# Reading the screening parameter from stretched H₂⁺

**Claim:** The screening parameter $\omega$ governs the long-range interaction, so the larger the distance, the better the energy curve reveals it.

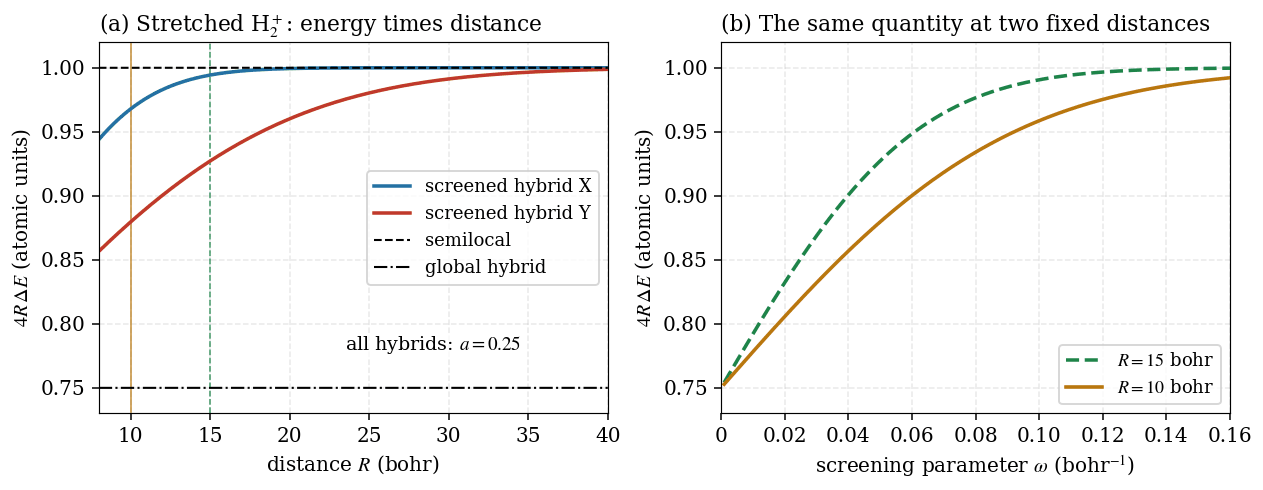

The curves show the $R$-dependent energy $\Delta E$ of symmetric H₂⁺, computed with frozen atomic densities and negligible overlap. It is a spurious repulsion between two half-charged fragments. The screened hybrids use a fraction $a=0.25$ of exact exchange at short range only, which leaves $\omega$ as the one unknown.

Panel (b) turns a height into $\omega$. Take the blue curve where it meets the orange vertical line in (a), at about 0.968, and find that height on the orange curve in (b): $\omega\approx0.11$ bohr⁻¹. A reading error of ±0.003 allows roughly 0.107 to 0.114.

Now repeat this at the green line. Blue stands near 0.995, where the green curve in (b) has almost levelled off. The same reading error now allows roughly 0.10 to 0.13. For hybrid X, moving outward has made the answer worse.

Hybrid Y is where the claim holds, up to a point. Transfer its two heights in the same way: both lead to one $\omega$, and there the green curve is slightly steeper than the orange one. The larger distance is the better choice.

The fragments act nearly as point charges, which explains the reversal:

$$4R\,\Delta E\approx1-a\,\mathrm{erfc}(\omega R),\qquad \frac{\partial(4R\,\Delta E)}{\partial\omega}\approx\frac{2aR}{\sqrt\pi}\,e^{-\omega^2R^2}.$$

The factor $R$ rewards distance and the Gaussian punishes it. Sensitivity peaks at $R=1/(\sqrt2\,\omega)$. For X that is about 6 bohr, left of the plotted range and where the neglected overlap starts to matter, so the shortest reliable distance serves best. Put your $\omega$ for Y into the same expression, and the optimum falls between the two vertical lines, close to the green one.